# Nosé–Hoover friction and self-diffusion in a model of liquid aluminium

## Problem

A periodic box holds $N$ = 256 atoms of mass $m$ = 26.98 amu, a model of liquid aluminium at the target temperature $T$ = 1000 K. Positions and velocities are collected in vectors $\mathbf r$ and $\mathbf v$ with $3N$ components each. The potential energy $U(\mathbf r)$ is smooth, periodic and unchanged when all atoms are shifted together. We write $\beta=1/k_BT$, $\theta=k_BT/m$ and

$$H=\frac{m}{2}|\mathbf v|^2+U,\qquad \mathbf a=-\frac{\nabla U}{m},\qquad \Phi_{\mu\nu}=\frac1m\frac{\partial^2U}{\partial r_\mu\,\partial r_\nu}.$$

Two thermostats are to be compared, both with the time constant $\tau$ = 0.1 ps.

**Global thermostat.** One friction variable $\xi$, an inverse time, acts on all atoms:

$$\dot{\mathbf r}=\mathbf v,\qquad \dot{\mathbf v}=\mathbf a-\xi\mathbf v,\qquad Q\dot\xi=m|\mathbf v|^2-g\,k_BT. \tag{1}$$

The run starts with zero total momentum. The thermostat mass is $Q=N_fk_BT\tau^2$, where $N_f$ is the number of independent velocity components, and $g$ is a positive constant to be determined.

**Per-atom thermostats.** Each atom $i$ has its own friction $\xi_i$, with thermostat mass $Q_1=3k_BT\tau^2$:

$$\dot{\mathbf r}_i=\mathbf v_i,\qquad \dot{\mathbf v}_i=\mathbf a_i-\xi_i\mathbf v_i,\qquad Q_1\dot\xi_i=m|\mathbf v_i|^2-g_1k_BT. \tag{2}$$

**Model of the liquid.** The forces enter through two canonical averages, which define a frequency $\Omega$ and a pure number $b$:

$$\Omega^2=\frac{\langle\operatorname{tr}\Phi\rangle}{3N-3},\qquad b\,\Omega^4=\frac{\langle\operatorname{tr}\Phi^2\rangle}{3N-3}. \tag{3}$$

We assume $\Omega$ = 40 ps⁻¹ and $b$ = 2, both independent of $N$. For the diffusion coefficient we also assume that the memory kernel of the velocity autocorrelation function, defined in step 5, is a Gaussian in time. Results that rest on these assumptions belong to the model and are not properties of real aluminium.

**Tasks.**

1. Find the $g$ for which $f\propto\exp[-\beta(H+Q\xi^2/2)]$ is stationary under (1), and the temperature that results from choosing $g=3N$. Find the corresponding $g_1$ for (2).
2. For both thermostats, find the distribution of the friction, its root-mean-square value and the probability that its magnitude exceeds $\xi_0$ = 1 ps⁻¹.
3. Find how each thermostat changes the $t^2$ and $t^4$ terms of the velocity autocorrelation function.
4. Find the relative change of the self-diffusion coefficient, and repeat this for a box of 2048 atoms.

Angle brackets denote averages over the stationary density. Identifying them with time averages along a single trajectory takes ergodicity as a further premise, which the solution does not use.

## Solution

### 1. Count the velocity components

Because $U$ is unchanged by a common shift, the forces sum to zero. Under (1) the total momentum $\mathbf P=m\sum_i\mathbf v_i$ therefore obeys $\dot{\mathbf P}=-\xi\mathbf P$, and a run that starts at $\mathbf P=0$ stays there. The velocities lie in the subspace $S$ defined by these three linear conditions. Its dimension is

$$N_f=3N-3,$$

which gives $N_f$ = 765.

Let $\Pi$ be the orthogonal projector onto $S$. It subtracts the centre-of-mass velocity from the velocity of every atom, so its Cartesian diagonal elements are $1-1/N$ and its trace is $N_f$. Translation invariance gives $\Pi\mathbf a=\mathbf a$ and $\Pi\Phi=\Phi\Pi=\Phi$.

Under (2) we have $\dot{\mathbf P}=-m\sum_i\xi_i\mathbf v_i$, which need not vanish at $\mathbf P=0$. The phase space of the per-atom thermostats thus contains all $3N$ velocity components. The symbol $N_f$ means $3N-3$ throughout.

### 2. Solve the stationary Liouville equation

For the global thermostat a phase point is $\Gamma=(\mathbf r,\mathbf v,\xi)$ with $\mathbf v$ in $S$. Conservation of probability gives the Liouville equation $\partial_tf+\nabla_\Gamma\cdot(f\dot\Gamma)=0$. A density is stationary when

$$\nabla_\Gamma\cdot(f\dot\Gamma)=\dot\Gamma\cdot\nabla_\Gamma f+f\,\nabla_\Gamma\cdot\dot\Gamma=0. \tag{4}$$

Take the divergence of the flow first. In (1), $\dot{\mathbf r}$ does not depend on $\mathbf r$, and $\dot\xi$ does not depend on $\xi$. Each of the $N_f$ independent velocity components contributes $-\xi$, so

$$\nabla_\Gamma\cdot\dot\Gamma=-N_f\,\xi .$$

Next differentiate $E=H+Q\xi^2/2$ along the flow:

$$\dot E=m\mathbf v\cdot(\mathbf a-\xi\mathbf v)-m\mathbf a\cdot\mathbf v+\xi\left(m|\mathbf v|^2-gk_BT\right)=-gk_BT\,\xi .$$

The work of the forces cancels against the change of $U$. The kinetic energy removed by the friction cancels against the first term of $Q\xi\dot\xi$.

Now try $f\propto e^{-\beta'E}$ with an arbitrary $\beta'>0$. Then $\dot\Gamma\cdot\nabla_\Gamma f=-\beta'\dot Ef$, and the left side of (4) becomes

$$\nabla_\Gamma\cdot(f\dot\Gamma)=\left(\beta'g\,k_BT-N_f\right)\xi f. \tag{5}$$

Since $f$ is positive, this vanishes for all $\xi$ if and only if the bracket is zero. Setting $\beta'=\beta$ gives the first result:

$$f\propto\exp\left[-\beta\left(H+\tfrac12Q\xi^2\right)\right]\ \text{is stationary if and only if}\ g=N_f. \tag{6}$$

Integrating this density over $\xi$ leaves the canonical density $e^{-\beta H}$ at zero total momentum.

For another $g$, equation (5) is satisfied by the same form of density at the temperature $T'=1/(k_B\beta')=gT/N_f$. The choice $g=3N$ gives $T'=TN/(N-1)$ = 1003.9 K, which is 3.92 K above the target.

For the per-atom thermostats take $E=H+\sum_iQ_1\xi_i^2/2$. The same two steps give $\nabla_\Gamma\cdot\dot\Gamma=-3\sum_i\xi_i$ and $\dot E=-g_1k_BT\sum_i\xi_i$. For $f\propto e^{-\beta E}$ the left side of (4) is then $(g_1-3)f\sum_i\xi_i$, so this density is stationary if and only if $g_1=3$. From here on $g=N_f$ and $g_1=3$.

### 3. Statistics of the friction

Both schemes can be treated together. Each friction variable acts on a group of $n$ velocity components and has the thermostat mass $nk_BT\tau^2$. For the global thermostat $n=N_f$, and the components refer to an orthonormal basis of $S$. For the per-atom thermostats $n=3$, and the components are Cartesian.

The stationary density is a product of a factor for the positions, one for each velocity component and one for each friction. At a given time these variables are therefore independent. Each velocity component is Gaussian with zero mean and variance $\theta$. Each friction has the density

$$p(\xi)=\frac{e^{-\xi^2/(2{s})}}{\sqrt{2\pi s}},\qquad s=\langle\xi^2\rangle=\frac{k_BT}{nk_BT\tau^2}=\frac1{n\tau^2}. \tag{7}$$

For the global thermostat this reads $s=k_BT/Q=1/(N_f\tau^2)$. It follows from (7) that $\langle\xi^4\rangle=3s^2$, and that the probability of $|\xi|>\xi_0$ is $\operatorname{erfc}(\xi_0/\sqrt{2{s}})$. With $k_BT$ = 86.2 meV the values are:

| Quantity | Global | Per atom |
|---|---|---|
| $n$ | 765 | 3 |
| Thermostat mass (eV ps²) | 0.659 | 0.00259 |
| Variance $s$ (ps⁻²) | 0.131 | 33.3 |
| Root-mean-square friction (ps⁻¹) | 0.362 | 5.77 |
| Probability of $\lvert\xi\rvert>\xi_0$ | 0.00568 | 0.862 |

To find how fast the friction changes, define $X=\sum_\mu v_\mu^2/\theta$, with the sum over the group. As a sum of $n$ squared standard Gaussian variables, $X$ has a chi-squared distribution with mean $n$ and variance $2n$. The equation of motion of the friction becomes

$$\dot\xi=s\,(X-n). \tag{8}$$

Hence $\langle\dot\xi^2\rangle=2n\,s^2$, and the root-mean-square frequency of the friction is

$$\sqrt{\langle\dot\xi^2\rangle/\langle\xi^2\rangle}=\sqrt{2n\,s}=\sqrt2/\tau .$$

This is 14.1 ps⁻¹ for both schemes. At equal $\tau$ they have the same root-mean-square frequency, while their amplitudes differ by the factor $\sqrt{N_f/3}$ = 16.0.

### 4. The velocity autocorrelation function

We use velocities relative to the centre of mass, $\mathbf u=\Pi\mathbf v$, and define

$$C(t)=\frac{\langle\mathbf u(0)\cdot\mathbf u(t)\rangle}{\langle|\mathbf u|^2\rangle},\qquad\langle|\mathbf u|^2\rangle=N_f\theta .$$

The reference is Newtonian motion, without friction, from canonical initial conditions. In that motion $\mathbf u(t)$ does not depend on the centre-of-mass velocity, so both schemes have the same reference. It corresponds to $s=0$ in the formulas below.

In a stationary state the average of a total time derivative vanishes, so $\langle A\dot B\rangle=-\langle\dot AB\rangle$ for phase functions $A$ and $B$. Applying this to the Taylor series of $C$ removes the odd powers and gives

$$C(t)=1-M_2\frac{t^2}{2}+M_4\frac{t^4}{24}+O(t^6),\qquad M_2=\frac{\langle|\dot{\mathbf u}|^2\rangle}{N_f\theta},\qquad M_4=\frac{\langle|\ddot{\mathbf u}|^2\rangle}{N_f\theta}. \tag{9}$$

**Second moment.** Let $\Xi$ be the diagonal matrix that holds, for each velocity component, the friction of its group. Both (1) and (2) give

$$\dot{\mathbf u}=\mathbf a-\Pi\,\Xi\mathbf v .$$

Integration by parts over the periodic box with the weight $e^{-\beta U}$ gives $\langle a_\mu a_\nu\rangle=\theta\langle\Phi_{\mu\nu}\rangle$. By (3), therefore, $\langle|\mathbf a|^2\rangle=N_f\theta\Omega^2$.

The cross term in $|\dot{\mathbf u}|^2$ is linear in a friction, which has zero mean and is independent of positions and velocities, so it averages to zero. The components of $\Xi\mathbf v$ are uncorrelated and have variance $s\theta$. The last term is thus $s\theta\operatorname{tr}\Pi=N_fs\theta$, and

$$M_2=\Omega^2+s=\Omega^2+\frac1{n\tau^2}. \tag{10}$$

The friction enters through its variance. A global friction with an amplitude of order $N^{-1/2}$ therefore changes $M_2$ at order $1/N$.

**Fourth moment.** Differentiate once more, using $\dot{\mathbf a}=-\Phi\mathbf v$:

$$\ddot{\mathbf u}=-\Phi\mathbf v-\Pi\,\Xi\mathbf a+\Pi\mathbf w,\qquad w_\mu=(\xi^2-\dot\xi)\,v_\mu ,$$

where $\xi$ is the friction acting on component $\mu$.

By (8), $\dot\xi$ is correlated with the velocities of its group, so we need averages of functions of $X$ weighted by $v_\mu^2$. By symmetry within the group, $v_\mu^2$ may be replaced by $\theta X/n$ in such an average. Multiplying the chi-squared density with $n$ degrees of freedom by $X/n$ gives the one with $n+2$, whose mean is $n+2$ and whose variance is $2n+4$. Therefore

$$\langle(X-n)v_\mu^2\rangle=2\theta,\qquad\langle(X-n)^2v_\mu^2\rangle=(2n+8)\,\theta .$$

The component $w_\mu$ is odd in $v_\mu$ and even in every other velocity component, so averages with $\mu\ne\nu$ vanish. With (7) and (8),

$$\langle w_\mu v_\nu\rangle=(1-2)\,s\theta\,\delta_{\mu\nu}=-s\theta\,\delta_{\mu\nu},$$

$$\langle w_\mu w_\nu\rangle=(3-4+2n+8)\,s^2\theta\,\delta_{\mu\nu}=(2n+7)\,s^2\theta\,\delta_{\mu\nu}.$$

In $|\ddot{\mathbf u}|^2$ the two cross terms that contain $\Pi\,\Xi\mathbf a$ change sign when all frictions are reversed, and they average to zero. Four terms remain:

- The force term is $\langle|\Phi\mathbf v|^2\rangle=\theta\langle\operatorname{tr}\Phi^2\rangle=N_f\theta\,b\Omega^4$.
- The term in $\mathbf w$ is $\langle|\Pi\mathbf w|^2\rangle=N_f\theta\,(2n+7)s^2$.
- Their cross term is $-2\langle\Phi\mathbf v\cdot\mathbf w\rangle=2\theta s\langle\operatorname{tr}\Phi\rangle=2N_f\theta\,s\Omega^2$.
- The friction acting on the acceleration gives $\langle|\Pi\,\Xi\mathbf a|^2\rangle=N_f\theta\,c\,s\Omega^2$, with a factor $c$ that depends on the scheme.

For the global thermostat $\Xi\mathbf a=\xi\mathbf a$ already lies in $S$, so $c=1$. For the per-atom thermostats the frictions of different atoms are uncorrelated. The average then picks out the diagonal elements of $\Pi$, so $c=1-1/N$. Adding the four terms gives

$$M_4=b\Omega^4+(2+c)\,s\Omega^2+(2n+7)\,s^2=b\Omega^4+\frac{(2+c)\,\Omega^2}{n\tau^2}+\frac{2n+7}{n^2\tau^4}. \tag{11}$$

At fixed $\tau$, $\Omega$ and $b$, equations (10) and (11) show how the perturbation of $C(t)$ through order $t^4$ scales. With $n=3N-3$ every correction falls as $1/N$ or faster. With $n=3$ the corrections tend to nonzero constants as $N$ grows, so they are of order one.

The Newtonian moments of the model are $\Omega^2$ = 1600 ps⁻² and $b\Omega^4$ = 5.12 × 10⁶ ps⁻⁴. The thermostats add the following amounts:

| Quantity | Global | Per atom |
|---|---|---|
| $\delta M_2$ (ps⁻²) | 0.131 | 33.3 |
| $\delta M_2/\Omega^2$ | 8.17 × 10⁻⁵ | 0.0208 |
| $\delta M_4$ (ps⁻⁴) | 654 | 1.74 × 10⁵ |
| $\delta M_4/(b\Omega^4)$ | 1.28 × 10⁻⁴ | 0.0340 |

The two values of $\delta M_2$ stand in the ratio $N_f/3=N-1$ = 255, whatever the potential.

### 5. The self-diffusion coefficient

For an integrable $C(t)$, the Green–Kubo relation gives the self-diffusion coefficient in the centre-of-mass frame as

$$D=\frac1{3N}\int_0^\infty\langle\mathbf u(0)\cdot\mathbf u(t)\rangle\,dt=\left(1-\frac1N\right)\theta\int_0^\infty C(t)\,dt .$$

The integral needs $C$ at all times, and here the assumed kernel enters. The memory kernel $\kappa$ is defined by

$$\dot C(t)=-\int_0^t\kappa(t-t')\,C(t')\,dt'. \tag{12}$$

We take $\kappa(t)=\kappa_0e^{-\Delta^2t^2/2}$ for the Newtonian motion and for both thermostats, each with its own $\kappa_0$ and $\Delta$. Inserting the series (9) into (12) gives, through order $t^3$,

$$-M_2t+M_4\frac{t^3}{6}=-\kappa_0t+\kappa_0(\Delta^2+M_2)\frac{t^3}{6}.$$

Comparing powers fixes $\kappa_0=M_2$ and $\Delta^2=(M_4-M_2^2)/M_2$.

The Laplace transform of (12) is $\tilde C(z)=1/[z+\tilde\kappa(z)]$. As $z\to0$, the integral of $C$ becomes the reciprocal of the integral of $\kappa$, which is $M_2\sqrt{\pi/2}/\Delta$. Thus

$$D=\left(1-\frac1N\right)\theta\,\sqrt{\frac2\pi}\;\frac{\Delta}{M_2}. \tag{13}$$

With $\theta$ in Å² ps⁻², $\Delta$ in ps⁻¹ and $M_2$ in ps⁻², this is in Å² ps⁻¹.

Here $\theta$ = 30.8 Å² ps⁻². The Newtonian reference has $\Delta=\Omega\sqrt{b-1}$ = 40 ps⁻¹, which gives $D_0$ = 0.612 Å² ps⁻¹, or 6.12 × 10⁻⁹ m² s⁻¹. With per-atom thermostats $M_2$ = 1633 ps⁻² and $\Delta$ = 40.1 ps⁻¹, so $D$ = 0.601 Å² ps⁻¹.

To display the size dependence, introduce $\varepsilon=s/\Omega^2=1/(n\Omega^2\tau^2)$. Equations (10) and (11) give

$$M_2=\Omega^2(1+\varepsilon),\qquad M_4-M_2^2=\Omega^4\left[b-1+c\,\varepsilon+(2n+6)\,\varepsilon^2\right].$$

Dividing (13) by its Newtonian value at the same $N$ yields

$$\frac D{D_0}=\left[1+\frac{c\,\varepsilon+(2n+6)\,\varepsilon^2}{b-1}\right]^{1/2}(1+\varepsilon)^{-3/2}. \tag{14}$$

For the global thermostat we expand in $1/N_f$. The term $2n\varepsilon^2=2\varepsilon/(\Omega\tau)^2$ is of the same order as $\varepsilon$ and must be kept:

$$\frac D{D_0}-1=\frac1{N_f\,\Omega^2\tau^2}\left[\frac{1+2/(\Omega\tau)^2}{2(b-1)}-\frac32\right]+O(N_f^{-2}). \tag{15}$$

With $\Omega\tau$ = 4 the square bracket is −0.938, and the leading term is −7.66 × 10⁻⁵. The full expression (14) gives these values of $D/D_0-1$:

| Number of atoms | Global | Per atom |
|---|---|---|
| 256 | −7.66 × 10⁻⁵ | −0.0180 |
| 2048 | −9.54 × 10⁻⁶ | −0.0179 |
| $N\to\infty$ | 0 | −0.0179 |

In the larger box the global shift is smaller by a factor of 8.03, following the ratio 8.03 of the two values of $N_f$. The per-atom shift depends on $N$ through $c=1-1/N$ and approaches the nonzero limit in the last row.

The plot below shows the reduction $1-D/D_0$ from (14) against $N$ on logarithmic axes, at fixed $\tau$ = 0.1 ps, $\Omega$ = 40 ps⁻¹ and $b$ = 2, with the two boxes of the table marked. Under the global thermostat the reduction falls roughly as $1/N$. Under per-atom thermostats it levels off at 1.79 %, so a larger box does not remove it.

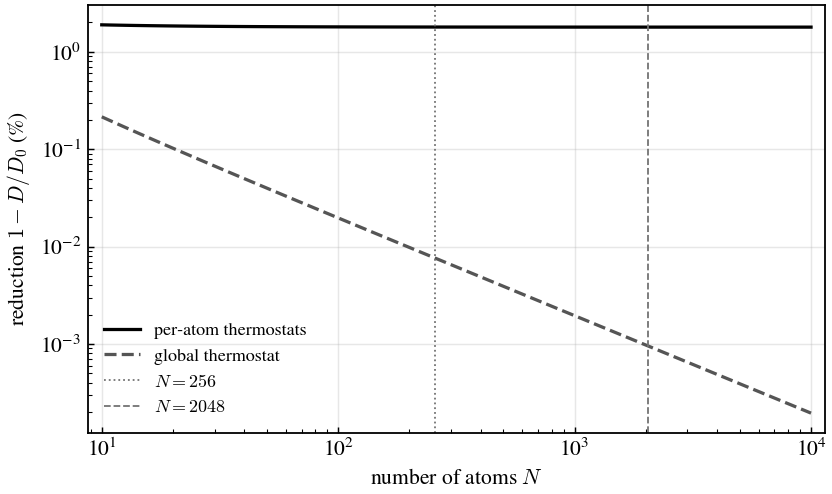

By (7), the variance of the per-atom friction is lowered by lengthening its time constant. It equals that of the global thermostat when the time constant is $\tau\sqrt{N-1}$, which is 1.60 ps for 256 atoms. Equation (14) then gives a per-atom shift of −8.18 × 10⁻⁵.

## Answers

1. The density is stationary if and only if $g=N_f$ = 765. The choice $g=3N$ makes the same form stationary at 1003.9 K. Per-atom thermostats require $g_1=3$.
2. The friction is Gaussian with zero mean and variance $1/(n\tau^2)$. Its root-mean-square value is 0.362 ps⁻¹ for the global thermostat and 5.77 ps⁻¹ for the per-atom ones. The probabilities of exceeding $\xi_0$ in magnitude are 0.00568 and 0.862.
3. The $t^2$ and $t^4$ terms follow from (10) and (11). They change at order $1/N$ under the global thermostat and at order one under per-atom thermostats.
4. In the model with a Gaussian kernel and 256 atoms, the global thermostat lowers $D$ by 0.00766 % and the per-atom thermostats lower it by 1.80 %. With 2048 atoms the reductions are 9.54 × 10⁻⁴ % and 1.79 %.